## The Yamaguchi formula and its error in the Hubbard dimer

### Model, conventions and result

Two neighbouring dangling bonds on a hydrogen-terminated silicon surface are modelled by one real orbital on each of two silicon atoms. The orbitals $a$ and $b$ are orthonormal and mirror images of each other, and together they hold two electrons. The Hamiltonian is that of the Hubbard dimer,

$$
H=-t\sum_{\sigma}\left(a_\sigma^\dagger b_\sigma+b_\sigma^\dagger a_\sigma\right)+U\left(n_{a\uparrow}n_{a\downarrow}+n_{b\uparrow}n_{b\downarrow}\right),\qquad 0<2t<U .
$$

The site energy is the zero of energy. The exchange constant $J$ is defined by

$$
H_{\rm spin}=-2J\,\mathbf S_A\cdot\mathbf S_B ,
$$

with spin in units of $\hbar$. For two spins one-half, $\mathbf S_A\cdot\mathbf S_B$ is $-3/4$ in the singlet and $1/4$ in the triplet. Hence $E_S-E_T=2J$, and a singlet ground state has $J<0$.

The broken-symmetry (BS) determinant puts the spin-up electron in $\varphi$ and the spin-down electron in $\psi$, where

$$
\varphi=\cos\theta\,a+\sin\theta\,b,\qquad \psi=\sin\theta\,a+\cos\theta\,b,\qquad 0\le\theta\le\pi/4 .
$$

Their overlap is $T=\langle\varphi|\psi\rangle=\sin2\theta$. The high-spin (HS) determinant has both electrons spin-up, one in $a$ and one in $b$.

The Yamaguchi formula and its two-electron form are

$$
J_{\rm Y}=\frac{E_{\rm BS}-E_{\rm HS}}{\langle S^2\rangle_{\rm HS}-\langle S^2\rangle_{\rm BS}}=\frac{E_{\rm BS}-E_T}{1+T^2}.
$$

Noodleman's formula is $J_{\rm N}=(E_{\rm BS}-E_{\rm HS})/S_{\max}^2$, where $S_{\max}=1$ here. It follows from the two-electron form when $T$ is set to zero in the denominator.

The result to be derived concerns the errors of the two gaps as $t/U\to0$ at fixed $U$:

$$
2J_{\rm Y}-(E_S-E_T)=+\frac{64t^6}{U^5}+\dots,\qquad
2J_{\rm N}-(E_S-E_T)=-\frac{16t^4}{U^3}+\dots
$$

The Yamaguchi gap is therefore correct through order $t^4/U^3$, and the Noodleman gap through order $t^2/U$. The abbreviation $y=2t/U$, with $0<y<1$, keeps the algebra short. In terms of $y$ the two leading errors are $Uy^6$ and $-Uy^4$.

Two-electron states with $S_z=0$ are written $|ij\rangle=i_\uparrow^\dagger j_\downarrow^\dagger|0\rangle$, so the first letter is the site of the spin-up electron. With this ordering every hop has the matrix element $-t$.

### First derivation: spin Hamiltonian and energy expansion

**The formula.** The identity $2\mathbf S_A\cdot\mathbf S_B=S^2-S_A^2-S_B^2$ turns the spin Hamiltonian into

$$
H_{\rm spin}=-J\left(S^2-S_A^2-S_B^2\right).
$$

Suppose that the energies of both determinants are expectation values of this operator, with the same value of $\langle S_A^2+S_B^2\rangle$. The local terms then cancel in the difference:

$$
E_{\rm BS}-E_{\rm HS}=J\left(\langle S^2\rangle_{\rm HS}-\langle S^2\rangle_{\rm BS}\right).
$$

Division by the bracket gives $J_{\rm Y}$.

**The spin expectation values.** Use $S^2=S_-S_++S_z(S_z+1)$. The BS determinant $\Phi=\varphi_\uparrow^\dagger\psi_\downarrow^\dagger|0\rangle$ has $S_z=0$, so $\langle S^2\rangle_{\rm BS}$ is the squared norm of $S_+\Phi$. The raising operator turns the spin-down electron up:

$$
S_+\Phi=\varphi_\uparrow^\dagger\psi_\uparrow^\dagger|0\rangle .
$$

The squared norm of this state is the determinant of the overlap matrix of $\varphi$ and $\psi$, which is $1-T^2$. The HS determinant has $S_z=1$ and is annihilated by $S_+$, so its value is 2. Therefore

$$
\langle S^2\rangle_{\rm HS}-\langle S^2\rangle_{\rm BS}=2-(1-T^2)=1+T^2 .
$$

**The energies of the determinants.** In the HS determinant no site is doubly occupied, and the Pauli principle blocks every hop. Hence $E_{\rm HS}=E_T=0$.

In the BS determinant each electron contributes the hopping energy $-2t\sin\theta\cos\theta=-tT$. The probability that both electrons are on $a$ is $\cos^2\theta\sin^2\theta=T^2/4$, and the probability for $b$ is the same. This gives

$$
E_{\rm BS}(T)=-2tT+\tfrac12UT^2 .
$$

The derivative $-2t+UT$ vanishes at $T=2t/U=y$, which lies inside the interval from 0 to 1. The second derivative $U$ is positive, so this is the minimum. There

$$
E_{\rm BS}=-\frac{2t^2}{U}=-\tfrac12Uy^2 .
$$

The two approximate gaps follow:

$$
2J_{\rm Y}=-\frac{Uy^2}{1+y^2}=-\frac{4t^2U}{U^2+4t^2},\qquad 2J_{\rm N}=-Uy^2=-\frac{4t^2}{U}.
$$

**The exact gap.** In the basis $|ab\rangle,|ba\rangle,|aa\rangle,|bb\rangle$ the Hamiltonian matrix is

$$
\begin{pmatrix}0&0&-t&-t\\0&0&-t&-t\\-t&-t&U&0\\-t&-t&0&U\end{pmatrix}.
$$

Its characteristic polynomial is $\lambda(\lambda-U)(\lambda^2-U\lambda-4t^2)$. The root $\lambda=0$ belongs to $(|ab\rangle-|ba\rangle)/\sqrt2$, which is the $S_z=0$ component of the triplet. The lowest root is the singlet energy

$$
E_S=\tfrac12\left(U-\sqrt{U^2+16t^2}\right)=\tfrac12U\left(1-\sqrt{1+4y^2}\right).
$$

**The comparison.** Insert $\sqrt{1+4y^2}=1+2y^2-2y^4+4y^6+\dots$ into $E_S$, and expand $1/(1+y^2)$ as a geometric series:

$$
\begin{aligned}
E_S-E_T&=-Uy^2+Uy^4-2Uy^6+\dots\\
2J_{\rm Y}&=-Uy^2+Uy^4-Uy^6+\dots\\
2J_{\rm N}&=-Uy^2 .
\end{aligned}
$$

Subtraction of the first line from the second leaves $Uy^6=64t^6/U^5$. Subtraction of the first line from the third leaves $-Uy^4=-16t^4/U^3$. These are the stated leading errors.

Subtraction of the exact gap from each approximate gap, now without the expansion, gives the errors whose magnitudes are plotted in units of $U$ against $t/U$, together with the leading terms $y^6$ and $y^4$. Towards small $t/U$ each error merges with its leading term, and the Yamaguchi error falls more steeply than the Noodleman error. Towards $t/U=1/2$ both leading terms overestimate the magnitudes of the errors.

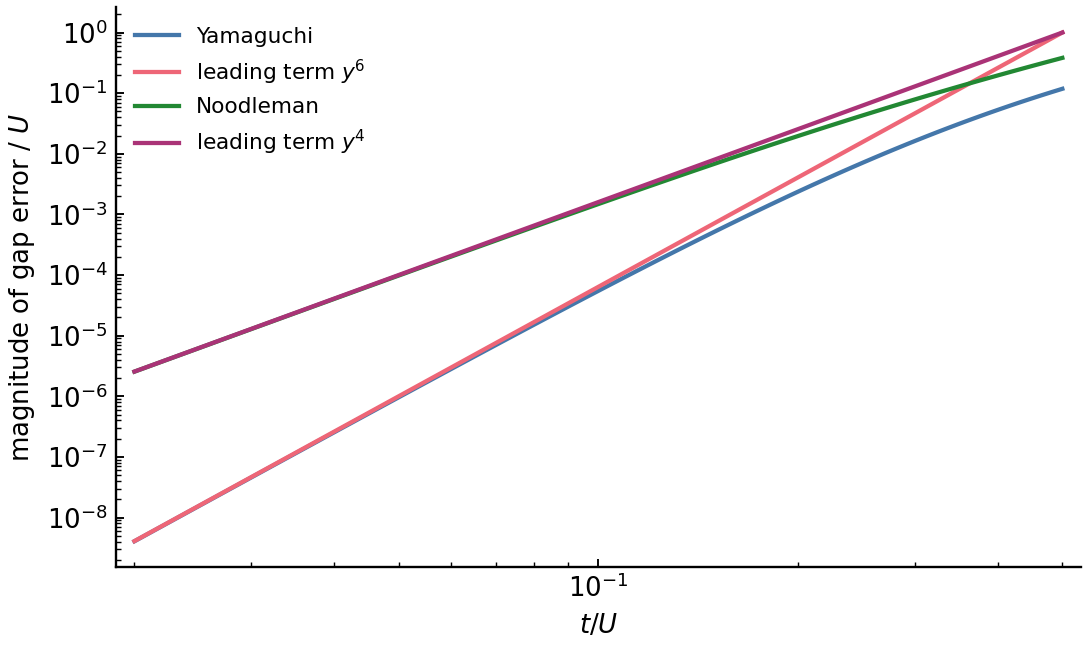

### Second derivation: spin projection and the angle of a trial state

This route uses neither the spin Hamiltonian nor an expansion of the exact energy. It shows that $2J_{\rm Y}$ is the energy of a singlet trial state relative to the triplet, and it obtains the error from the angle between that state and the exact one.

**The formula.** Split the BS determinant into normalised singlet and triplet parts with weights $w_S$ and $w_T=1-w_S$. Since $H$ commutes with $S^2$, no cross term appears:

$$
E_{\rm BS}=w_SE_{\rm PS}+w_TE_T .
$$

Here $E_{\rm PS}$ is the energy of the projected singlet. It follows that

$$
E_{\rm PS}-E_T=\frac{E_{\rm BS}-E_T}{w_S}.
$$

The value of $S^2$ is 0 in the singlet and 2 in the triplet, so $\langle S^2\rangle_{\rm BS}=2w_T$. With $\langle S^2\rangle_{\rm HS}=2$ the denominator of the Yamaguchi formula is $2-2w_T=2w_S$. Thus

$$
E_{\rm PS}-E_T=2\,\frac{E_{\rm BS}-E_{\rm HS}}{\langle S^2\rangle_{\rm HS}-\langle S^2\rangle_{\rm BS}}=2J_{\rm Y}.
$$

**The weights.** Multiplying out the two orbitals gives

$$
\Phi=\cos^2\theta\,|ab\rangle+\sin^2\theta\,|ba\rangle+\sin\theta\cos\theta\left(|aa\rangle+|bb\rangle\right).
$$

Define the covalent and ionic singlets

$$
|C\rangle=\frac{|ab\rangle+|ba\rangle}{\sqrt2},\qquad |I\rangle=\frac{|aa\rangle+|bb\rangle}{\sqrt2},
$$

and the triplet component $|D\rangle=(|ab\rangle-|ba\rangle)/\sqrt2$. Then

$$
\Phi=\frac{1}{\sqrt2}\left(|C\rangle+T|I\rangle+\cos2\theta\,|D\rangle\right).
$$

The singlet weight is $w_S=(1+T^2)/2$, which gives the two-electron form with denominator $1+T^2$. The normalised projected singlet is

$$
|{\rm PS}\rangle=\cos\beta\,|C\rangle+\sin\beta\,|I\rangle,\qquad \tan\beta=T .
$$

**The overlap from self-consistency.** The spin-up electron moves in the mean field of the spin-down density, which is $\sin^2\theta$ on $a$ and $\cos^2\theta$ on $b$. Its Fock matrix acts on $\varphi$ as

$$
\begin{pmatrix}U\sin^2\theta&-t\\-t&U\cos^2\theta\end{pmatrix}
\begin{pmatrix}\cos\theta\\\sin\theta\end{pmatrix}
=(U\sin\theta\cos\theta-t)\begin{pmatrix}\sin\theta\\\cos\theta\end{pmatrix}.
$$

For $\theta<\pi/4$ the vector on the right is not parallel to $\varphi$. The orbital is therefore an eigenvector when the prefactor vanishes, so $T=2\sin\theta\cos\theta=2t/U=y$. Its eigenvalue is 0. The trace of the matrix is $U$, so the other eigenvalue is $U$ and the occupied orbital is the lower one. The mirror image of this argument applies to $\psi$. Hence $\tan\beta=y$.

**The exact singlet as an angle.** In the basis $|C\rangle,|I\rangle$ the diagonal elements of $H$ are 0 and $U$, and the off-diagonal element is $-2t$. The state $\cos\omega|C\rangle+\sin\omega|I\rangle$ has the energy

$$
E(\omega)=U\sin^2\omega-2t\sin2\omega=\tfrac12U-\tfrac12G\cos2(\omega-\chi),
$$

with

$$
G=\sqrt{U^2+16t^2},\qquad \tan2\chi=\frac{4t}{U}=2y,\qquad 0<\chi<\pi/4 .
$$

The minimum lies at $\omega=\chi$, which is the exact singlet. For the projected singlet $\omega=\beta$. Since $1-\cos2\delta=2\sin^2\delta$, the error of the Yamaguchi gap is

$$
2J_{\rm Y}-(E_S-E_T)=E(\beta)-E(\chi)=G\sin^2(\beta-\chi).
$$

This equation holds for every $0<2t<U$. There $\tan2\beta=2y/(1-y^2)$ exceeds $\tan2\chi=2y$, and both doubled angles lie between 0 and $\pi/2$. Thus $\beta>\chi$, and the error is positive.

**The leading errors.** The expansion $\arctan u=u-u^3/3+\dots$ gives

$$
\beta=y-\tfrac13y^3+\dots,\qquad \chi=\tfrac12\arctan2y=y-\tfrac43y^3+\dots
$$

The angles differ by $y^3$ at leading order, while $G\to U$. The Yamaguchi error is then $Uy^6=64t^6/U^5$. An angular error of third order has become an energy error of sixth order because $E(\omega)$ is stationary at $\chi$.

For Noodleman's gap, $2J_{\rm N}=(1+T^2)\,2J_{\rm Y}$, and therefore

$$
2J_{\rm N}-(E_S-E_T)=G\sin^2(\beta-\chi)+y^2\,2J_{\rm Y}.
$$

Evaluating $E(\omega)$ at $\tan\omega=y$ gives $2J_{\rm Y}=(Uy^2-4ty)/(1+y^2)=-Uy^2/(1+y^2)$. The second term is thus $-Uy^4$ at leading order, and the first is of order $y^6$. The leading error is $-16t^4/U^3$, as before.

### Values for the model pair

Take the assumed parameters $t=$ 0.1 eV and $U=$ 1 eV. The overlap of the magnetic orbitals is $T=$ 0.200, and the spin expectation value is $\langle S^2\rangle_{\rm BS}=$ 0.960. The gaps and errors, in meV, belong to this model:

| Gap | Value | Error | Leading error term |
|---|---:|---:|---:|
| $E_S-E_T$ by diagonalisation | -38.516 | – | – |
| $2J_{\rm Y}$ | -38.462 | 0.055 | 0.064 |
| $2J_{\rm N}$ | -40.000 | -1.484 | -1.600 |

The two approximate gaps lie on opposite sides of the diagonalised one, and the Yamaguchi gap is the closer.

### What each route assumes

Both routes assume two electrons, one orthonormal orbital per site, equal site energies, and no interaction between electrons on different sites. Both take mirror-related BS orbitals and $0<2t<U$. The leading error terms further assume $t/U\to0$ at fixed $U$.

**The first route** assumes that the energies of the two determinants can be mapped onto $H_{\rm spin}$ with equal local spins. The BS determinant itself does not have this property. A doubly occupied or empty site carries no spin, and the probability of such a configuration is $T^2/2$. Hence

$$
\langle S_A^2+S_B^2\rangle_{\rm BS}=\tfrac32\left(1-\tfrac12T^2\right),\qquad \langle S_A^2+S_B^2\rangle_{\rm HS}=\tfrac32 .
$$

The mapping is thus a prescription for $J$, and its error is found by comparison with the diagonalised Hamiltonian.

**The second route** needs no equality of local spins. It assumes that $H$ commutes with $S^2$, that the BS determinant contains a singlet and a triplet alone, and that its triplet part has the energy $E_{\rm HS}$. Two electrons ensure the second condition. The third holds here because two orbitals allow a single spatial triplet function. In a larger orbital space it holds if the HS determinant is built from the same $\varphi$ and $\psi$, since a spin-independent $H$ gives all components of one triplet the same energy. The identification of $2J_{\rm Y}$ with a projected singlet energy then remains valid, while the error terms in $t$ and $U$ belong to the Hubbard dimer.